# Parabolic locus of surface-wave resonances

I want the directions of incidence at which a fast electron, diffracted into a beam $\mathbf G$, falls into a state bound at the surface. I derive the condition from the wave equation, turn it into a curve for the specular spot, and evaluate it for a model (001) surface.

## 1. Premises and conventions

The axis $x$ lies in the surface along the chosen azimuth, $y$ lies in the surface at right angles to it, and $z$ points out of the crystal. Vectors with index $t$ lie in the surface plane. Plane waves are written $e^{i\mathbf k\cdot\mathbf r}$.

The incident wave is $e^{i(\mathbf K_t\cdot\mathbf r_t-k_zz)}$ with $\mathbf K_t=(k_x,k_y)$ and $k_z>0$. So $k_z$ denotes the magnitude of the normal component in vacuum, and

$$K^2=k_x^2+k_y^2+k_z^2 .$$

I assume:

1. The scattering is elastic, and the potential energy $V(\mathbf r)$ is real, static and periodic in the surface plane. It vanishes far out in the vacuum.
2. Spin is left out, and $|V|\ll 2mc^2$, where $m$ is the relativistic mass defined below.
3. The laterally averaged potential has a state bound at the surface, with binding energy $E_b>0$ counted from the vacuum level.
4. The lateral Fourier components of $V$ with $\mathbf G\neq0$ are treated to lowest order.

## 2. The wave equation and the mass in it

Let $E$ be the kinetic energy in vacuum and $m_e$ the rest mass. For a spinless particle in a static potential,

$$\left(E+m_ec^2-V\right)^2\psi=\left(-\hbar^2c^2\nabla^2+m_e^2c^4\right)\psi .$$

I define the relativistic mass by $mc^2=E+m_ec^2$, that is,

$$m=m_e\left(1+\frac{E}{m_ec^2}\right).$$

Expanding the square gives $m^2c^4-2mc^2V+V^2$. The ratio of the last term to the middle one has magnitude $|V|/(2mc^2)$, so premise 2 lets me drop $V^2$. What remains is

$$\left[\nabla^2+K^2-U(\mathbf r)\right]\psi=0,\qquad U=\frac{2mV}{\hbar^2},$$

$$K^2=\frac{m^2c^4-m_e^2c^4}{\hbar^2c^2}=\frac{2m_eE}{\hbar^2}\left(1+\frac{E}{2m_ec^2}\right).$$

The potential is therefore multiplied by the full relativistic mass $m$, while $K^2$ carries a different correction factor. A binding energy is an energy on the scale of $V$, so it is converted with $m$:

$$\kappa^2=\frac{2mE_b}{\hbar^2}.$$

## 3. Separation into beams

Lateral periodicity allows the expansions

$$U(\mathbf r)=\sum_{\mathbf G}U_{\mathbf G}(z)\,e^{i\mathbf G\cdot\mathbf r_t},\qquad
\psi(\mathbf r)=\sum_{\mathbf G}\varphi_{\mathbf G}(z)\,e^{i(\mathbf K_t+\mathbf G)\cdot\mathbf r_t},$$

where $\mathbf G$ runs over the reciprocal vectors of the surface mesh. I insert both into the wave equation and equate the coefficients of each lateral exponential:

$$\varphi_{\mathbf G}''+p_{\mathbf G}^2\,\varphi_{\mathbf G}=\sum_{\mathbf G'}U_{\mathbf G-\mathbf G'}\,\varphi_{\mathbf G'},\qquad p_{\mathbf G}^2=K^2-|\mathbf K_t+\mathbf G|^2 .$$

With $K^2=K_t^2+k_z^2$ the square of the normal wavenumber becomes

$$p_{\mathbf G}^2=k_z^2-2\mathbf K_t\cdot\mathbf G-G^2 .$$

Far outside, where $U=0$, the beam behaves as $e^{ip_{\mathbf G}z}$ if $p_{\mathbf G}^2>0$ and as $e^{-|p_{\mathbf G}|z}$ if $p_{\mathbf G}^2<0$. The beam emerges from the surface at the border between the two cases, $p_{\mathbf G}^2=0$:

$$k_z^2=2\mathbf K_t\cdot\mathbf G+G^2\qquad\text{(emergence)}.$$

## 4. Driving the bound state

The lateral average $U_0(z)$ still contains the variation from layer to layer. Premise 3 says that there is a real, normalised function $\chi(z)$, decaying on both sides of the surface, with

$$-\chi''+U_0\chi=-\kappa^2\chi .$$

On the vacuum side $\chi$ decays as $e^{-\kappa z}$. On the crystal side the decay requires $-\kappa^2$ to lie in a gap of the layer-periodic part of $U_0$, the range below its lowest band included.

At order zero in the lateral components, the $\mathbf G=0$ beam alone is present. It obeys

$$\varphi_0''+(k_z^2-U_0)\varphi_0=0 .$$

At first order this wave drives the beam $\mathbf G\neq0$:

$$\varphi_{\mathbf G}''+\left(p_{\mathbf G}^2-U_0\right)\varphi_{\mathbf G}=U_{\mathbf G}\varphi_0 .$$

I multiply by $\chi$ and integrate over $z$. Near the bound level, with $p_{\mathbf G}^2$ in the same gap, $\varphi_{\mathbf G}$ and its derivative stay bounded. Since $\chi$ and $\chi'$ vanish at both ends, two integrations by parts leave no boundary terms:

$$\int\chi\,\varphi_{\mathbf G}''\,dz=\int\chi''\varphi_{\mathbf G}\,dz=\int\left(U_0+\kappa^2\right)\chi\,\varphi_{\mathbf G}\,dz .$$

The terms with $U_0$ cancel. With the bound-state amplitude $a_{\mathbf G}=\int\chi\varphi_{\mathbf G}\,dz$, I get

$$\left(p_{\mathbf G}^2+\kappa^2\right)a_{\mathbf G}=S_{\mathbf G},\qquad S_{\mathbf G}=\int\chi\,U_{\mathbf G}\,\varphi_0\,dz,$$

and hence

$$a_{\mathbf G}=\frac{S_{\mathbf G}}{p_{\mathbf G}^2+\kappa^2}.$$

If $S_{\mathbf G}\neq0$, the first-order amplitude has a pole at $p_{\mathbf G}^2=-\kappa^2$. I take this pole as the definition of the resonance position.

**Check on a solvable well.** For $U_0=-2\kappa^2/\cosh^2(\kappa z)$ the bound state is

$$\chi=\sqrt{\frac{\kappa}{2}}\,\frac{1}{\cosh(\kappa z)},$$

with eigenvalue $-\kappa^2$. If the source on the right-hand side is $S\chi$, direct substitution shows that $\varphi=S\chi/(p^2+\kappa^2)$ solves the driven equation. This reproduces the sign and the position of the pole.

## 5. The resonance condition

Setting $p_{\mathbf G}^2=-\kappa^2$ in the expression of section 3 gives

$$\boxed{\,k_z^2=2\mathbf K_t\cdot\mathbf G+G^2-\kappa^2\,}$$

The same condition can be read in two ways.

- **As an energy.** The energy of normal motion in the beam is $\hbar^2p_{\mathbf G}^2/2m=-E_b$. The missing energy sits in the motion along the surface.
- **As a circle.** In the plane of $\mathbf K_t$ the condition reads $|\mathbf K_t+\mathbf G|^2=K^2+\kappa^2$. This is a circle about $-\mathbf G$ whose radius exceeds $K$, the radius of the emergence circle.

No separate refraction correction enters. The lateral wavevector is fixed by periodicity, and both $p_{\mathbf G}^2$ and $E_b$ are counted from the vacuum level.

## 6. The parabola

Now let $\mathbf G=g\,\hat{\mathbf y}$, normal to the azimuth. Then $\mathbf K_t\cdot\mathbf G=gk_y$ does not contain $k_x$, and the condition closes in the two components $k_y$ and $k_z$:

$$\boxed{\,k_z^2=2gk_y+g^2-\kappa^2\,}$$

This is a parabola in the $(k_y,k_z)$ plane. The specular beam leaves with the same $k_y$ and with normal component $+k_z$, so its wavevector marks the point directly. The sign of $g$ is free: the beam $-g$ gives the mirror image under $k_y\to-k_y$.

For $g>0$ I rewrite the curve as

$$k_z^2=2g\left(k_y+\frac g2-\frac{\kappa^2}{2g}\right).$$

The emergence parabola is the same expression with $\kappa=0$. It follows that:

- The two parabolas have the same shape. The resonance curve is the emergence curve shifted rigidly by $+\kappa^2/(2g)$ along $k_y$.
- At fixed $k_y$ the resonance lies lower by $\kappa^2$ in $k_z^2$, not in $k_z$.
- The vertex lies at $k_y=\kappa^2/(2g)-g/2$, and the focal length is $g/2$. The focus is therefore at $k_y=\kappa^2/(2g)$, $k_z=0$, whereas the emergence parabola has its focus at the origin.

The second point gives the binding energy from two normal components taken at the same $k_y$:

$$E_b=\frac{\hbar^2}{2m}\left(k_{z,\mathrm{em}}^2-k_{z,\mathrm{res}}^2\right).$$

## 7. From wavevectors to a flat screen

I place a flat screen at distance $L$, fixed relative to the crystal and perpendicular to $x$. The specular spot falls at $Y=Lk_y/k_x$ and $Z=Lk_z/k_x$. With $\rho=\sqrt{L^2+Y^2+Z^2}$ this means $k_y=KY/\rho$ and $k_z=KZ/\rho$, so the locus on the screen is

$$K^2Z^2=2gK\,Y\rho+(g^2-\kappa^2)\rho^2 .$$

Let $g/K$, $\kappa/K$, $Y/L$ and $Z/L$ all be small of the same order $\epsilon$. Then $\rho=L[1+O(\epsilon^2)]$, and the leading terms, all of order $\epsilon^2$ after division by $K^2L^2$, give

$$\left(\frac ZL\right)^2=\frac{2g}{K}\,\frac YL+\frac{g^2-\kappa^2}{K^2}.$$

The curve on the flat screen is thus a parabola to leading order in small angles, while the parabola in $(k_y,k_z)$ needs no small-angle step.

## 8. Glancing angle at a fixed azimuth

Let $\theta$ be the glancing angle and $\phi$ the rotation away from the azimuth, so that

$$k_z=K\sin\theta,\qquad k_y=K\cos\theta\sin\phi .$$

I insert these into the parabola, divide by $K^2$ and use $\sin^2\theta=1-\cos^2\theta$:

$$\cos^2\theta+\frac{2g}{K}\sin\phi\,\cos\theta-q=0,\qquad q=1-\frac{g^2-\kappa^2}{K^2}.$$

For $q>0$ the product of the roots is $-q<0$, so exactly one root is positive:

$$\cos\theta=-\frac gK\sin\phi+\sqrt{\frac{g^2}{K^2}\sin^2\phi+q}.$$

It gives a real angle if it does not exceed 1. Evaluating the quadratic at $\cos\theta=1$ turns this requirement into

$$2gK\sin\phi+g^2-\kappa^2\ge0 .$$

Setting $\kappa=0$ gives the emergence angle. Since $\kappa^2>0$ raises $q$ and with it $\cos\theta$, the resonance comes at a smaller glancing angle than emergence at the same $\phi$.

## 9. Numerical illustration

I take a model surface of the GaAs(001) kind, with an unreconstructed square mesh and the beam near the [110] azimuth. The spacing of the atomic rows across the beam is an assumed $d=$ 0.4 nm, and the binding energy is an assumed $E_b=$ 5 eV. The results are those of this model. The beam energy is 10 keV, and the azimuthal offset is $\phi=$ 0.2°.

The wavenumbers are:

- $K=$ 514.8 nm⁻¹
- $g=2\pi/d=$ 15.71 nm⁻¹
- $\kappa=$ 11.57 nm⁻¹

The rigid shift between the two parabolas is $\kappa^2/(2g)=$ 4.26 nm⁻¹ along $k_y$. The formula of section 8 then gives the glancing angles:

| Beam | Resonance | Emergence |
|---|---|---|
| $+g$ | 1.45° | 1.94° |
| $-g$ | 0.836° | 1.54° |

For the beam $+g$, I put the resonance angle back into $\hbar^2\left(K^2-|\mathbf K_t+\mathbf G|^2\right)/2m$. The energy of normal motion comes out as −5 eV, which is $-E_b$ as the resonance condition demands.

$k_z$ runs along the horizontal axis, and the curves give the $k_y$ at which the beam $+g$ meets the resonance and the emergence condition, with $d=$ 0.4 nm, $E_b=$ 5 eV and a beam energy of 10 keV held fixed. The two parabolas have the same shape, and at every $k_z$ the resonance lies higher in $k_y$ by the same 4.26 nm⁻¹.

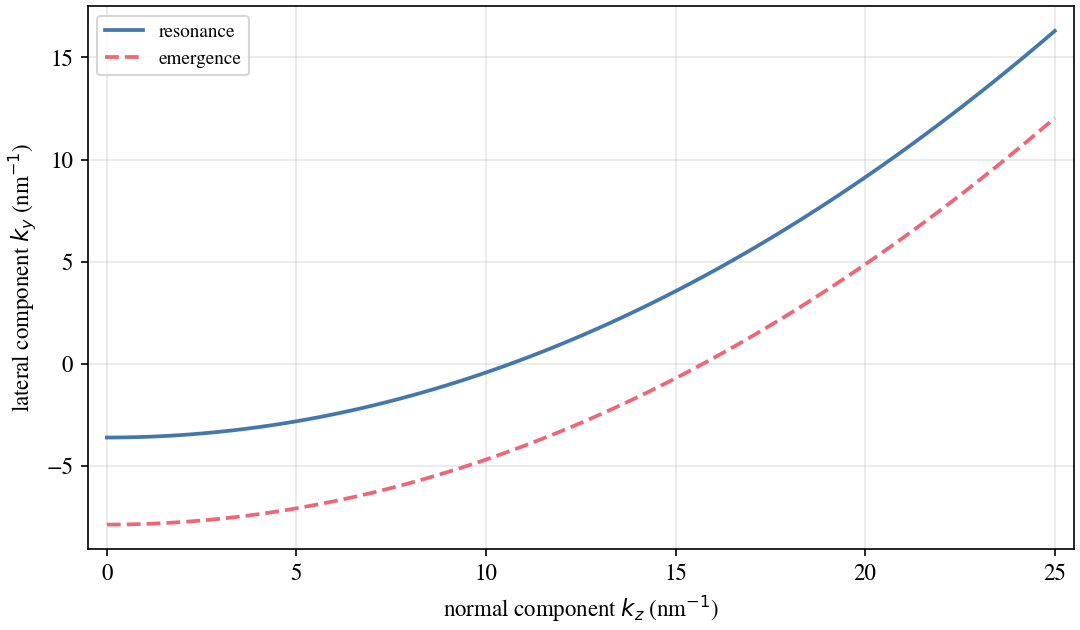

